\section*{Singular value decomposition and corresponding orbitals}

Two orthonormal sets of orbitals can each be rotated within its own span so that every orbital of one set overlaps with at most one orbital of the other. The remaining overlaps are the singular values of the original overlap matrix. They fix the modulus of the overlap of two Slater determinants and the spin expectation value of an unrestricted determinant.

\subsection*{Conventions}

Inner products are antilinear in the first argument. A dagger denotes the conjugate transpose, and spin is measured in units of $\hbar$. The orbitals $a_1,\dots,a_m$ are orthonormal, and so are $b_1,\dots,b_n$, with $m\ge n\ge 1$, both finite. Both sets lie in one Hilbert space, and their overlap matrix is
\begin{equation}
O_{ij}=\langle a_i|b_j\rangle ,\qquad i=1,\dots,m,\quad j=1,\dots,n .
\label{eq:overlap}
\end{equation}
The determinant of $N$ one-particle functions is
\begin{equation}
|f_1\cdots f_N|=\frac{1}{\sqrt{N!}}\sum_{\pi}\mathrm{sgn}(\pi)\,
f_{\pi(1)}(1)\cdots f_{\pi(N)}(N),
\label{eq:slater}
\end{equation}
where $\pi$ runs over the permutations of $N$ objects. It is linear in each $f_k$ and vanishes when two of them coincide.

\subsection*{Statements}

\textbf{A. Pairing.} There are unitary matrices $U$ ($m\times m$) and $V$ ($n\times n$) and numbers $1\ge d_1\ge\dots\ge d_n\ge 0$ with
\begin{equation}
O=UDV^\dagger ,\qquad D_{ik}=d_k\,\delta_{ik}.
\label{eq:svd}
\end{equation}
The corresponding orbitals
\begin{equation}
\tilde a_k=\sum_{i=1}^m a_iU_{ik},\qquad \tilde b_k=\sum_{j=1}^n b_jV_{jk}
\label{eq:corr}
\end{equation}
are orthonormal within each set and satisfy
\begin{equation}
\langle\tilde a_i|\tilde b_k\rangle=d_k\,\delta_{ik}.
\label{eq:paired}
\end{equation}
The $m-n$ orbitals $\tilde a_i$ with $i>n$ are orthogonal to every $b_j$. The numbers $d_k$ depend on the two spans and not on the orthonormal bases chosen in them.

\textbf{B. Determinant overlap.} For $m=n=N$,
\begin{equation}
\bigl|\langle\, |a_1\cdots a_N|\,\big|\,|b_1\cdots b_N|\,\rangle\bigr|
=|\det O|=\prod_{k=1}^N d_k .
\label{eq:detoverlap}
\end{equation}

\textbf{C. Spin expectation value.} Let $\Phi$ be the determinant with spatial orbitals $a_1,\dots,a_{N_\alpha}$ occupied with spin $\alpha$ and $b_1,\dots,b_{N_\beta}$ occupied with spin $\beta$, where $N_\alpha\ge N_\beta$. With $M=(N_\alpha-N_\beta)/2$, the eigenvalue of $\hat S_z$,
\begin{equation}
\langle\hat S^2\rangle=M(M+1)+N_\beta-\sum_{k=1}^{N_\beta}d_k^2 .
\label{eq:s2}
\end{equation}

\textbf{D. Natural transition orbitals.} Let $\varphi_i$ be $N_o$ occupied and $\varphi_a$ be $N_v\ge N_o$ empty orbitals, all orthonormal. Let $T_{ai}$ be excitation amplitudes with $\mathrm{tr}\,T^\dagger T=1$. There are orthonormal hole orbitals $h_k$ in the occupied span and orthonormal particle orbitals $p_k$ in the empty span such that
\begin{equation}
\sum_{ai}T_{ai}\,c_a^\dagger c_i=\sum_{k=1}^{N_o}s_k\,c_{p_k}^\dagger c_{h_k},
\qquad s_k\ge 0,\quad \sum_k s_k^2=1 .
\label{eq:nto}
\end{equation}
Define the linear map $K$ by
\begin{equation}
K\varphi_i=\sum_a\varphi_aT_{ai},\qquad K\varphi_a=-\sum_i\varphi_iT_{ai}^* .
\label{eq:K}
\end{equation}
Rotate the occupied $\alpha$ orbitals by $e^{\theta K}$ and the occupied $\beta$ orbitals by $e^{-\theta K}$. If $0\le 2\theta s_k\le\pi/2$ for all $k$, the two rotated sets have the singular values
\begin{equation}
d_k=\cos(2\theta s_k),
\label{eq:dcos}
\end{equation}
and their unrestricted determinant has
\begin{equation}
\langle\hat S^2\rangle=\sum_{k=1}^{N_o}\sin^2(2\theta s_k).
\label{eq:s2nto}
\end{equation}

\subsection*{Proof of A}

Take $y\in\mathbb C^n$ and set $b=\sum_j b_jy_j$. Since the $b_j$ are orthonormal, $\|b\|=\|y\|$. The components of $Oy$ are $\langle a_i|b\rangle$, so Bessel's inequality gives
\begin{equation}
y^\dagger O^\dagger O\,y=\sum_{i=1}^m|\langle a_i|b\rangle|^2\le\|b\|^2=\|y\|^2 .
\label{eq:bessel}
\end{equation}
The matrix $O^\dagger O$ is Hermitian, and by (\ref{eq:bessel}) its eigenvalues lie between 0 and 1. Write them as $d_k^2$ with $d_k\ge0$ in descending order. By the spectral theorem there are orthonormal eigenvectors $v_k$, which form the columns of the unitary matrix $V$.

For each $d_k>0$ define $u_k=Ov_k/d_k$. These vectors are orthonormal, because
\begin{equation}
u_k^\dagger u_l=\frac{v_k^\dagger O^\dagger O\,v_l}{d_kd_l}
=\frac{d_l^2\,\delta_{kl}}{d_kd_l}=\delta_{kl}.
\label{eq:uorth}
\end{equation}
Their number is at most $n\le m$, so they can be completed to an orthonormal basis $u_1,\dots,u_m$ of $\mathbb C^m$. These vectors are the columns of $U$. For $d_k=0$ one has $\|Ov_k\|^2=v_k^\dagger O^\dagger Ov_k=0$, hence $Ov_k=0$. In both cases $Ov_k=d_ku_k$, that is, $OV=UD$. Multiplication by $V^\dagger$ from the right gives (\ref{eq:svd}).

The orbitals (\ref{eq:corr}) are orthonormal within each set because $U$ and $V$ are unitary. Their mutual overlaps are
\begin{equation}
\langle\tilde a_i|\tilde b_k\rangle=\sum_{pq}U_{pi}^*O_{pq}V_{qk}
=(U^\dagger OV)_{ik}=D_{ik},
\label{eq:mutual}
\end{equation}
which is (\ref{eq:paired}). For $i>n$ the row $D_{ik}$ is zero, so $\tilde a_i$ is orthogonal to all $\tilde b_k$ and therefore to their span.

Other orthonormal bases of the same spans replace $O$ by $W_1^\dagger OW_2$ with unitary $W_1,W_2$. Then $O^\dagger O$ becomes $W_2^\dagger O^\dagger OW_2$, which has the same eigenvalues. The $d_k$ are thus properties of the two spans. $\square$

\subsection*{Proof of B}

For any one-particle functions $f_k$ and $g_k$, definition (\ref{eq:slater}) gives
\begin{equation}
\langle\,|f_1\cdots f_N|\,\big|\,|g_1\cdots g_N|\,\rangle
=\frac1{N!}\sum_{\pi,\sigma}\mathrm{sgn}(\pi)\,\mathrm{sgn}(\sigma)
\prod_{p=1}^N\langle f_{\pi(p)}|g_{\sigma(p)}\rangle .
\label{eq:double}
\end{equation}
Put $i=\pi(p)$ and $\rho=\sigma\pi^{-1}$. The product becomes $\prod_i\langle f_i|g_{\rho(i)}\rangle$ and the sign becomes $\mathrm{sgn}(\rho)$. For each of the $N!$ permutations $\pi$, the sum over $\rho$ is the same determinant, so
\begin{equation}
\langle\,|f_1\cdots f_N|\,\big|\,|g_1\cdots g_N|\,\rangle
=\det\bigl[\langle f_i|g_j\rangle\bigr].
\label{eq:lowdin}
\end{equation}
With $f_i=a_i$ and $g_j=b_j$ the right side is $\det O=\det U\,\det D\,\det V^\dagger$. Unitary matrices have determinants of modulus 1, and $\det D=\prod_kd_k$. This proves (\ref{eq:detoverlap}). $\square$

\subsection*{Proof of C}

Let $\hat S_\pm=\hat S_x\pm i\hat S_y$. The commutator $[\hat S_x,\hat S_y]=i\hat S_z$ gives
\begin{equation}
\hat S_-\hat S_+=\hat S_x^2+\hat S_y^2+i[\hat S_x,\hat S_y]
=\hat S_x^2+\hat S_y^2-\hat S_z .
\label{eq:ladder}
\end{equation}
Hence $\hat S^2=\hat S_z^2+\hat S_z+\hat S_-\hat S_+$. Since $\hat S_z\Phi=M\Phi$ and $\hat S_-=\hat S_+^\dagger$,
\begin{equation}
\langle\hat S^2\rangle=M(M+1)+\|\hat S_+\Phi\|^2 .
\label{eq:norm}
\end{equation}

It remains to compute the norm. A unitary rotation among the occupied orbitals of one spin multiplies $\Phi$ by the determinant of that rotation, a phase factor. The expectation value is unchanged, so $\Phi$ may be built from the corresponding orbitals $\tilde a_i$ and $\tilde b_k$ of statement A, with $m=N_\alpha$ and $n=N_\beta$.

The operator $\hat S_+$ is a sum of identical one-particle operators, each of which turns $\beta$ into $\alpha$ and annihilates $\alpha$. It therefore acts on a determinant by the product rule:
\begin{equation}
\hat S_+\Phi=\sum_{k=1}^{N_\beta}\Phi_k ,
\label{eq:splus}
\end{equation}
where $\Phi_k$ arises from $\Phi$ when $\tilde b_k\beta$ is replaced by $\tilde b_k\alpha$. By (\ref{eq:paired}), the projection of $\tilde b_k$ on the span of all $\tilde a_i$ is $d_k\tilde a_k$, so
\begin{equation}
\tilde b_k=d_k\tilde a_k+r_k,\qquad \langle\tilde a_i|r_k\rangle=0\ \text{for all }i,
\qquad \|r_k\|^2=1-d_k^2 .
\label{eq:residue}
\end{equation}
The determinant is linear in the replaced function. The part $d_k\tilde a_k\alpha$ contributes nothing, because $\tilde a_k\alpha$ is already occupied. Hence $\Phi_k$ contains $r_k\alpha$ in place of $\tilde b_k\beta$.

All functions in $\Phi_k$ are mutually orthogonal, and all except $r_k\alpha$ have norm 1. Formula (\ref{eq:lowdin}) gives $\|\Phi_k\|^2=1-d_k^2$. For $k\ne l$, the function $\tilde b_l\beta$ occurs in $\Phi_k$ and is orthogonal to every function in $\Phi_l$. The overlap matrix in (\ref{eq:lowdin}) then has a zero row, and $\langle\Phi_k|\Phi_l\rangle=0$. Therefore
\begin{equation}
\|\hat S_+\Phi\|^2=\sum_{k=1}^{N_\beta}(1-d_k^2)=N_\beta-\sum_{k=1}^{N_\beta}d_k^2 ,
\label{eq:contam}
\end{equation}
and (\ref{eq:norm}) becomes (\ref{eq:s2}). $\square$

Each term $1-d_k^2$ is non-negative. Thus $\langle\hat S^2\rangle=M(M+1)$ holds if and only if every $d_k=1$. By (\ref{eq:residue}) this means that every $r_k$ vanishes and the $\beta$ span lies within the $\alpha$ span.

\subsection*{Proof of D}

The construction of $U$, $D$ and $V$ in the proof of A used Bessel's inequality for the upper bound on $d_k$ and nowhere else. It therefore applies to the $N_v\times N_o$ matrix $T$ and yields
\begin{equation}
T_{ai}=\sum_{k=1}^{N_o}P_{ak}\,s_k\,H_{ik}^* ,\qquad s_k\ge0,
\label{eq:Tsvd}
\end{equation}
with unitary $P$ and $H$. Define $p_k=\sum_a\varphi_aP_{ak}$ and $h_k=\sum_i\varphi_iH_{ik}$. Then $c_{p_k}^\dagger=\sum_aP_{ak}c_a^\dagger$ and $c_{h_k}=\sum_iH_{ik}^*c_i$, and inserting (\ref{eq:Tsvd}) into the excitation operator gives the first part of (\ref{eq:nto}). The normalisation follows from $\sum_ks_k^2=\mathrm{tr}\,T^\dagger T=1$.

From (\ref{eq:K}), (\ref{eq:Tsvd}) and the unitarity of $P$ and $H$,
\begin{equation}
Kh_k=s_kp_k,\qquad Kp_k=-s_kh_k ,\qquad k=1,\dots,N_o .
\label{eq:plane}
\end{equation}
On the plane spanned by $h_k$ and $p_k$ this gives $K^2=-s_k^2$. Summing the even and odd powers of the exponential series separately yields
\begin{equation}
e^{\pm\theta K}h_k=\cos(\theta s_k)\,h_k\pm\sin(\theta s_k)\,p_k .
\label{eq:rot}
\end{equation}
The upper sign gives an orthonormal basis of the rotated $\alpha$ span, the lower sign one of the rotated $\beta$ span. Their overlaps are
\begin{equation}
\langle e^{\theta K}h_k|e^{-\theta K}h_l\rangle
=\delta_{kl}\bigl[\cos^2(\theta s_k)-\sin^2(\theta s_k)\bigr]
=\delta_{kl}\cos(2\theta s_k).
\label{eq:rotov}
\end{equation}
Under the stated condition on $\theta$ these diagonal entries are non-negative, so they are the singular values (\ref{eq:dcos}). The rotated orbitals (\ref{eq:rot}) are already corresponding orbitals. With $M=0$ and $N_\beta=N_o$, (\ref{eq:s2}) gives (\ref{eq:s2nto}). $\square$

\subsection*{Illustration: lowest excitation of two coupled silicon dimers}

Consider a model of two neighbouring silicon surface dimers A and B. Each dimer carries one bonding orbital, doubly occupied in the reference determinant, and one empty antibonding orbital. The four orbitals are taken as orthonormal, so $N_o=N_v=2$. Rows of $T$ label the dimer of the electron, columns the dimer of the hole.

The assumed parameters are a gap $\Delta=1.5$ eV between the antibonding and bonding levels, a coupling $\tau=0.1$ eV between like orbitals of the two dimers, and an attraction $J=0.6$ eV when electron and hole share a dimer. With the bonding level as zero of energy, the one-particle matrices are $F_o=-\tau\sigma_x$ and $F_v=\Delta-\tau\sigma_x$, where $\sigma_x,\sigma_z$ are Pauli matrices. The excitation energies are defined as the eigenvalues of
\begin{equation}
\mathcal L(T)=F_vT-TF_o-J\,T_{\rm diag}
=\Delta\,T-\tau[\sigma_x,T]-J\,T_{\rm diag},
\label{eq:model}
\end{equation}
where $T_{\rm diag}$ keeps the diagonal entries of $T$. Let
\begin{equation}
\epsilon=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad
[\sigma_x,\sigma_z]=2\epsilon,\qquad[\sigma_x,\epsilon]=2\sigma_z .
\label{eq:eps}
\end{equation}
The unit matrix and $\sigma_x$ are eigenvectors of $\mathcal L$ with eigenvalues $\Delta-J$ and $\Delta$. The other two directions are coupled:
\begin{equation}
\mathcal L(\sigma_z)=(\Delta-J)\sigma_z-2\tau\epsilon,\qquad
\mathcal L(\epsilon)=\Delta\,\epsilon-2\tau\sigma_z .
\label{eq:block}
\end{equation}
This $2\times2$ problem has the lower eigenvalue
\begin{equation}
E=\Delta-\frac J2-\sqrt{\frac{J^2}{4}+4\tau^2},
\label{eq:energy}
\end{equation}
which lies below $\Delta-J$ because the root exceeds $J/2$. It is the lowest excitation, with $E=0.839$ eV. Its normalised amplitude matrix is
\begin{equation}
T=\frac{1}{\sqrt2}\begin{pmatrix}\cos\chi&-\sin\chi\\ \sin\chi&-\cos\chi\end{pmatrix},
\qquad \tan2\chi=\frac{4\tau}{J},\quad 0<\chi<\frac\pi4 .
\label{eq:T}
\end{equation}

Apply $T$ to the hole vectors $(1,-1)/\sqrt2$ and $(1,1)/\sqrt2$:
\begin{equation}
T\,\frac{1}{\sqrt2}\begin{pmatrix}1\\-1\end{pmatrix}
=s_1\frac{1}{\sqrt2}\begin{pmatrix}1\\1\end{pmatrix},\qquad
T\,\frac{1}{\sqrt2}\begin{pmatrix}1\\1\end{pmatrix}
=s_2\frac{1}{\sqrt2}\begin{pmatrix}1\\-1\end{pmatrix},
\label{eq:pairs}
\end{equation}
\begin{equation}
s_1=\frac{\cos\chi+\sin\chi}{\sqrt2},\qquad
s_2=\frac{\cos\chi-\sin\chi}{\sqrt2}.
\label{eq:s12}
\end{equation}
The natural transition orbitals thus pair the antisymmetric hole with the symmetric particle, and the symmetric hole with the antisymmetric particle. Their weights are $s_1^2=0.777$ and $s_2^2=0.223$.

Now choose the rotation parameter $\theta=0.5$, which satisfies the condition of statement D. Equation (\ref{eq:dcos}) gives
\begin{equation}
d_1=\cos(2\theta s_1)=0.636,\qquad d_2=\cos(2\theta s_2)=0.891.
\label{eq:dnum}
\end{equation}
The determinants formed from the two spatial sets overlap by $d_1d_2=0.566$. The unrestricted determinant with two $\alpha$ and two $\beta$ electrons has $M=0$ and
\begin{equation}
\langle\hat S^2\rangle=2-d_1^2-d_2^2=0.802 .
\label{eq:s2num}
\end{equation}
The dominant transition pair contributes $1-d_1^2=0.596$ to this value, and the second pair contributes $1-d_2^2=0.207$.

The dominant transition pair supplies the larger part of $\langle\hat S^2\rangle$ throughout the plotted range, and its contribution approaches 1 at the right edge, while that of the second pair is still rising. The curves show the total and the two terms $1-d_k^2$ against the rotation parameter $\theta$, for fixed $\tau=0.1$ eV and $J=0.6$ eV, up to the limit set by the condition of statement D.

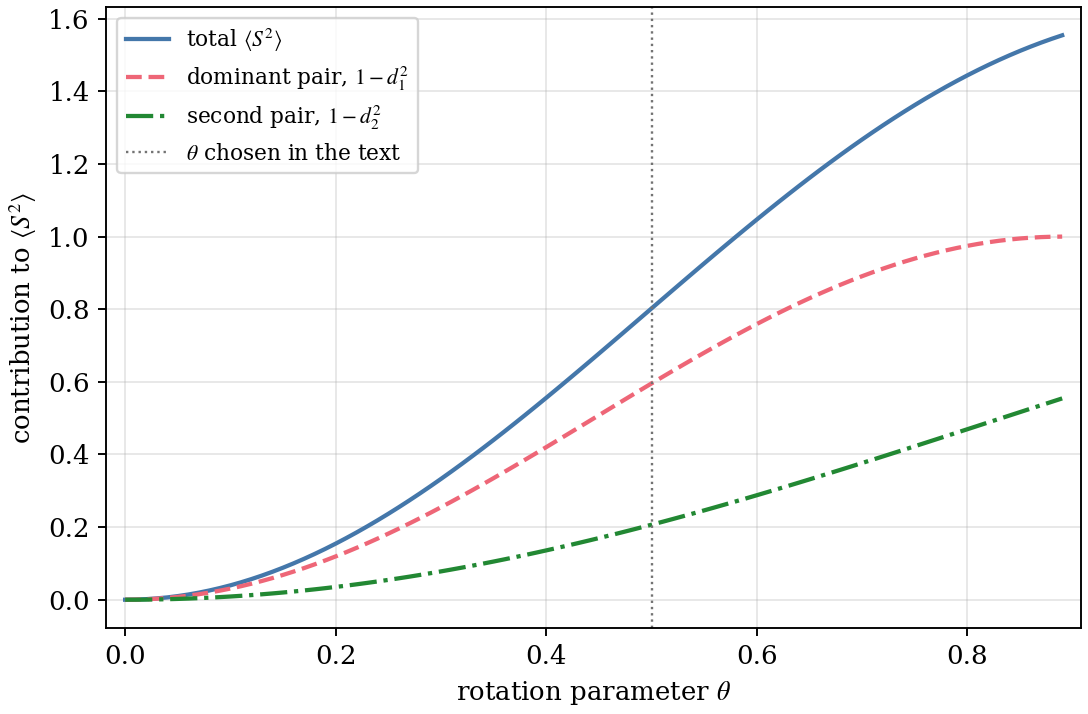

